DEMING SLOPE FOR MATCHING TWO NOISY DEPTH TOOLS

Statement

Trench depth is read at n sites by two tools. The atomic force microscope (AFM) gives xᵢ and the scatterometer gives yᵢ. The readings follow the model

xᵢ = ξᵢ + uᵢ,  yᵢ = α + βξᵢ + vᵢ,

where ξᵢ is the depth at site i on the AFM scale, α is the offset and β the slope between the tools. The errors uᵢ and vᵢ are normal with mean zero, independent of each other and from site to site. Their variances are σ² for uᵢ and dσ² for vᵢ. The ratio

d = var(y error)/var(x error)

is known and positive, while σ² is unknown.

Let x̄ and ȳ be the sample means, and let

Sxx = Σ(xᵢ − x̄)²,  Syy = Σ(yᵢ − ȳ)²,  Sxy = Σ(xᵢ − x̄)(yᵢ − ȳ).

Assume Sxy ≠ 0 and Sxx Syy > Sxy². The second condition says that the plotted readings do not lie on one straight line. The maximum-likelihood slope is then

B = [Syy − d Sxx + √((Syy − d Sxx)² + 4d Sxy²)] / (2Sxy),  (1)

and the offset estimate is A = ȳ − Bx̄.

Ordinary least squares of y on x has the slope B₀ = Sxy/Sxx. If the depths have variance τ² > 0, the reliability of x is

r = τ²/(τ² + σ²),  (2)

and in large samples B₀ tends to rβ, while B tends to β for β ≠ 0.

Three further properties are proved below.

(a) |B₀| < |B| < Syy/|Sxy|.
(b) Exchanging the tools, with d replaced by 1/d, turns B into 1/B.
(c) |B| falls as d rises, from the upper bound in (a) as d → 0 to the lower bound as d → ∞.

Worked example

Six made-up pairs of readings, in nm, serve as data.

Site 1: x = 197.6, y = 196.4
Site 2: x = 196.3, y = 199.9
Site 3: x = 204.8, y = 203.2
Site 4: x = 203.1, y = 207.1
Site 5: x = 212.9, y = 210.3
Site 6: x = 212.3, y = 214.5

The variance ratio is assumed to be d = 0.25. The sums are

Sxx = 248.3 nm²,  Syy = 225.6 nm²,  Sxy = 216.3 nm².

Equation (1) gives B = 1.005, and ordinary regression gives B₀ = 0.8711. The upper bound in (a) is Syy/Sxy = 1.043.

Both fitted lines pass through (x̄, ȳ). At a depth ξ on the AFM scale they therefore differ by (B − B₀)(ξ − x̄). At ξ = 220 nm, with x̄ = 204.5 nm, the Deming line lies 2.07 nm above the ordinary one.

The same readings give these slopes for other assumed ratios:

d = 1/4: B = 1.005
d = 1: B = 0.9490
d = 4: B = 0.8993

First derivation: the depths as unknown constants

Here each ξᵢ is a fixed unknown number, estimated together with α, β and σ². The joint density of all readings gives the log-likelihood

ln L = −n ln(2π√d) − n ln σ² − J/(2σ²),

J = Σ[(xᵢ − ξᵢ)² + (yᵢ − α − βξᵢ)²/d].

For every value of σ², the likelihood is largest where J is smallest. The minimisation over depths, offset and slope can therefore be done first.

Step 1, the depths. Setting the derivative of J with respect to ξᵢ to zero gives

d(xᵢ − ξᵢ) + β(yᵢ − α − βξᵢ) = 0,

ξᵢ = [d xᵢ + β(yᵢ − α)]/(d + β²).

J is a quadratic in ξᵢ with positive leading coefficient 1 + β²/d, so this is its minimum. Write eᵢ = yᵢ − α − βxᵢ. The two residuals at the minimum are

xᵢ − ξᵢ = −βeᵢ/(d + β²),  yᵢ − α − βξᵢ = d eᵢ/(d + β²).

Their contribution to J is

(β² + d)eᵢ²/(d + β²)² = eᵢ²/(d + β²).

Step 2, the offset. Splitting each reading into its mean and its deviation gives

Σeᵢ² = Syy − 2βSxy + β²Sxx + n(ȳ − α − βx̄)².

The last term vanishes at α = ȳ − βx̄. What remains is a function of the slope alone:

Q(β) = (Syy − 2βSxy + β²Sxx)/(d + β²).  (3)

Step 3, the slope. The quotient rule gives

Q′(β) = 2g(β)/(d + β²)²,

g(β) = Sxy β² − (Syy − d Sxx)β − d Sxy.  (4)

The cubic terms have cancelled. The roots of g are

β = [Syy − d Sxx ± √((Syy − d Sxx)² + 4d Sxy²)]/(2Sxy).

Their product is −d, so one is positive and the other negative. The square root exceeds |Syy − d Sxx|, so the plus sign gives the root with the sign of Sxy.

Take Sxy > 0. Then g is negative between the roots and positive outside them. As β runs from −∞ to ∞, Q rises from Sxx to a maximum at the negative root, falls to a minimum at the positive root, and rises back towards Sxx. The value at the positive root lies below Sxx and is the global minimum. For Sxy < 0, reversing the signs of all y deviations and of β leaves Q unchanged and reduces the problem to the first case. The minimum is then at the negative root. In both cases it is the root with the plus sign, which is (1).

Step 4, the error variance. At a stationary point of a quotient, its value equals the ratio of the derivatives of numerator and denominator. Hence

Q(B) = (2B Sxx − 2Sxy)/(2B) = Sxx − Sxy/B.  (5)

The numerator of (3) is positive for every β because Sxx Syy > Sxy², so Q(B) > 0. Maximising −n ln σ² − Q(B)/(2σ²) gives σ² = Q(B)/(2n). The likelihood thus has a finite maximum, and its slope is B.

Second derivation: the depths as a normal population

Here the depths are independent draws from a normal distribution with mean μ and variance τ², independent of the errors. They are not estimated one by one. The pairs (xᵢ, yᵢ) are then independent draws from a bivariate normal distribution with mean (μ, α + βμ) and covariance matrix V, whose elements are

Vxx = τ² + σ²,  Vxy = βτ²,  Vyy = β²τ² + dσ².  (6)

The plan is to find the covariance matrix of greatest likelihood among all positive definite matrices, and then to show that the model can produce it.

Step 1, the mean. Let S be the matrix with elements Sxx, Sxy, Syy, and let W = S/n. For any V, the quadratic form in the likelihood splits into tr(V⁻¹S) and a non-negative term that vanishes when the model mean equals (x̄, ȳ). This choice is open for every β, through μ = x̄ and α = ȳ − βx̄. After it,

−(2/n) ln L = 2 ln(2π) + ln det V + tr(V⁻¹W).

Step 2, the covariance matrix. W is positive definite by the condition on S. The matrix V⁻¹W is similar to V^(−1/2) W V^(−1/2), so its eigenvalues k₁ and k₂ are positive. In terms of them,

ln det V + tr(V⁻¹W) = ln det W + (k₁ − ln k₁) + (k₂ − ln k₂).

The function k − ln k has its minimum value 1 at k = 1 and is larger at every other positive k. The likelihood is therefore greatest when k₁ = k₂ = 1, which means V = W.

Step 3, solving for the parameters. Setting V = W in (6) gives three equations for β, τ² and σ². Since Wxy ≠ 0, neither β nor τ² can be zero. The first two equations give

τ² = Wxy/β,  σ² = Wxx − Wxy/β.  (7)

Inserting these in the third gives

Wyy = βWxy + d(Wxx − Wxy/β).

Multiplication by β and by n yields

Sxy β² − (Syy − d Sxx)β − d Sxy = 0.

The product of the two roots is −d, so they have opposite signs. A variance must be positive, and τ² = Wxy/β then requires β to have the sign of Sxy. The quadratic formula with the plus sign supplies this root, which is (1).

Step 4, admissibility. It remains to show that σ² in (7) is positive. The equations in (6) can be written as

Wxx − σ² = Wxy/β,  Wyy − dσ² = βWxy.

Their product is

(Wxx − σ²)(Wyy − dσ²) = Wxy².

If σ² were zero or negative, the left side would be at least Wxx Wyy, which exceeds Wxy². Hence σ² > 0. The model reaches V = W with admissible parameters, and no other admissible parameters reach it. The maximum-likelihood slope is B.

Proof of the attenuation

Under the second model, the law of large numbers takes Sxx/n, Sxy/n and Syy/n to the elements in (6). Therefore

B₀ = Sxy/Sxx → βτ²/(τ² + σ²) = rβ.

The variance of the x errors enters the denominator, but those errors add nothing to the covariance, because they are independent of both the depth and the y errors.

For B, insert (6) in (1) with β ≠ 0. The error variance cancels from the difference:

Vyy − dVxx = τ²(β² − d).

The square root becomes

√(τ⁴(β² − d)² + 4dβ²τ⁴) = τ²(β² + d).

The numerator is 2β²τ² and the denominator is 2βτ², so B → β.

The same limits hold for fixed depths if Σ(ξᵢ − ξ̄)²/n tends to τ² > 0, where ξ̄ is the mean depth. The cross term Σ(ξᵢ − ξ̄)uᵢ/n has mean zero and variance σ²Σ(ξᵢ − ξ̄)²/n², which tends to zero. The cross term with vᵢ behaves in the same way.

As a model case, assume a depth spread τ = 5 nm, an AFM error σ = 2 nm and two tools of equal scale, β = 1. The reliability is r = 0.862, so the ordinary slope tends to 0.862 although the tools agree in scale. The Deming slope tends to 1.

A matching identity holds within one sample. Equation (7) gives the estimated reliability

τ²/(τ² + σ²) = Sxy/(B Sxx),

and its product with B is B₀. In the worked example the estimated reliability is 0.867.

Proof of the further properties

(a) Step 4 of the second derivation gives σ² > 0. From (7), Sxy/B < Sxx. From Wyy − dσ² = βWxy, it follows that B Sxy < Syy. Since B and Sxy have the same sign, these inequalities are the two bounds.

(b) Exchange x and y and replace d by 1/d. The quadratic for the new slope C is

Sxy C² − (Sxx − Syy/d)C − Sxy/d = 0.

Put C = 1/β and multiply by −dβ². The result is the quadratic g(β) = 0. The numbers C and 1/C have the same sign, so the root selected for C is 1/B. The fitted line is therefore the same whichever tool is called x. The product of the two ordinary slopes is Sxy²/(Sxx Syy), which is less than 1, so ordinary regression gives two different lines.

(c) Take Sxy > 0. Differentiating g(B) = 0 with respect to d gives

dB/dd = −(B Sxx − Sxy)/√((Syy − d Sxx)² + 4d Sxy²).

By (a) the bracket in the numerator is positive, so B falls as d rises. Setting d → 0 in (1) gives Syy/Sxy. For the other end, multiply numerator and denominator of (1) by the conjugate of the numerator:

B = 2d Sxy/[√((Syy − d Sxx)² + 4d Sxy²) − (Syy − d Sxx)].

Division by d and the limit d → ∞ give Sxy/Sxx. For Sxy < 0, reversing the sign of y gives the same statement for |B|.

The Deming slope falls from just below the upper bound Syy/Sxy to just above the ordinary slope B₀ as the variance ratio d rises. The curve is B from (1) for the six pairs of readings in the worked example, with Sxx = 248.3 nm², Syy = 225.6 nm² and Sxy = 216.3 nm² held fixed.

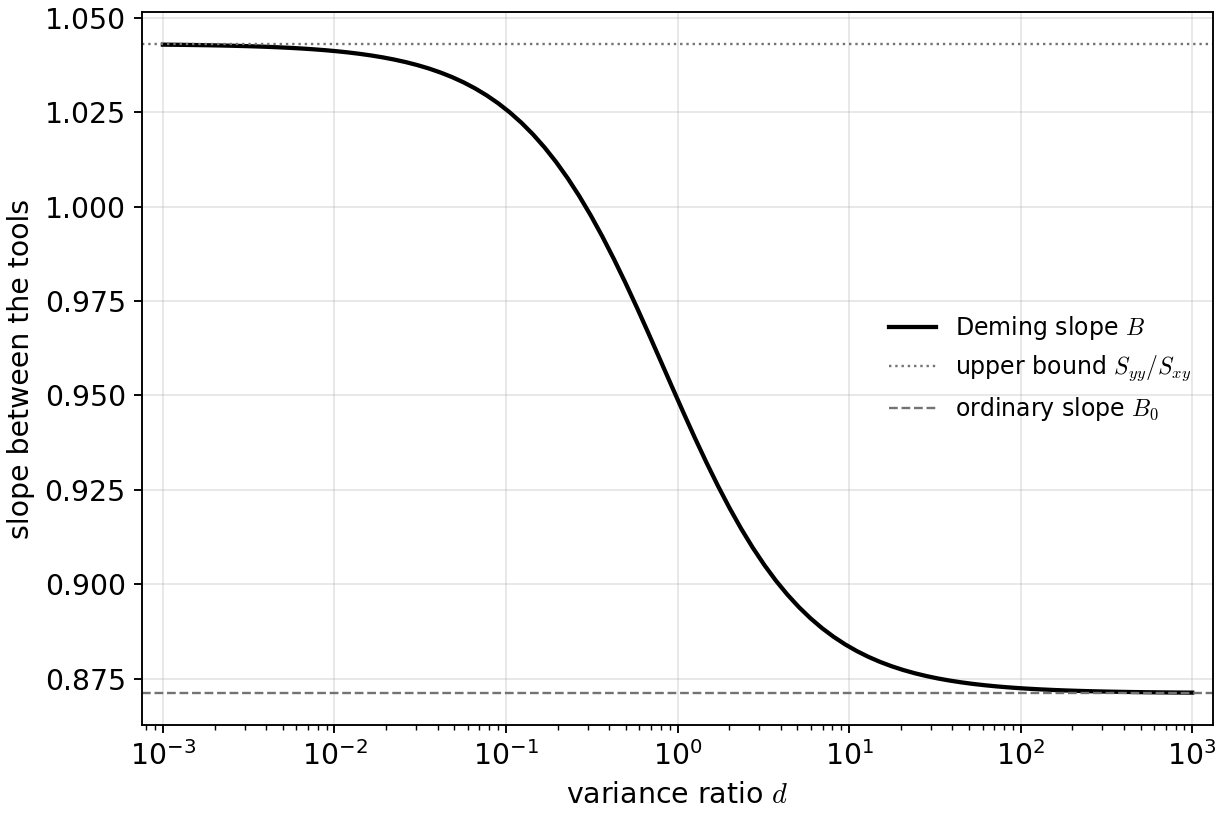

What each route assumes

Both routes assume a straight-line relation between the tools, normal errors that are independent between tools and between sites, constant error variances, a known ratio d, Sxy ≠ 0 and Sxx Syy > Sxy².

The first route assumes nothing about how the depths are distributed. The sites may be chosen on purpose, for example at several etch times. The price is one unknown depth for each site, so the number of unknowns grows with n.

The second route assumes that the depths are independent normal draws, independent of the errors. It has five unknowns, α, β, μ, τ² and σ², whatever the number of sites.

The slopes agree, but the estimates of σ² do not. The first route gives (Sxx − Sxy/B)/(2n), and the second gives (Sxx − Sxy/B)/n. In large samples Sxx/n − Sxy/(nB) tends to τ² + σ² − τ² = σ². The second estimate therefore tends to σ² and the first to σ²/2. For the six sites the corresponding estimates of the AFM error σ are 1.66 nm and 2.35 nm.

The second route also shows why d must come from outside these paired readings. For every positive d it reaches V = W, and hence the same maximum likelihood. Under that model the paired readings cannot favour one ratio over another. Repeated readings by each tool at a fixed site supply the missing information, provided their scatter contains the whole error that the model assigns to that tool: their sample variances estimate σ² and dσ² separately.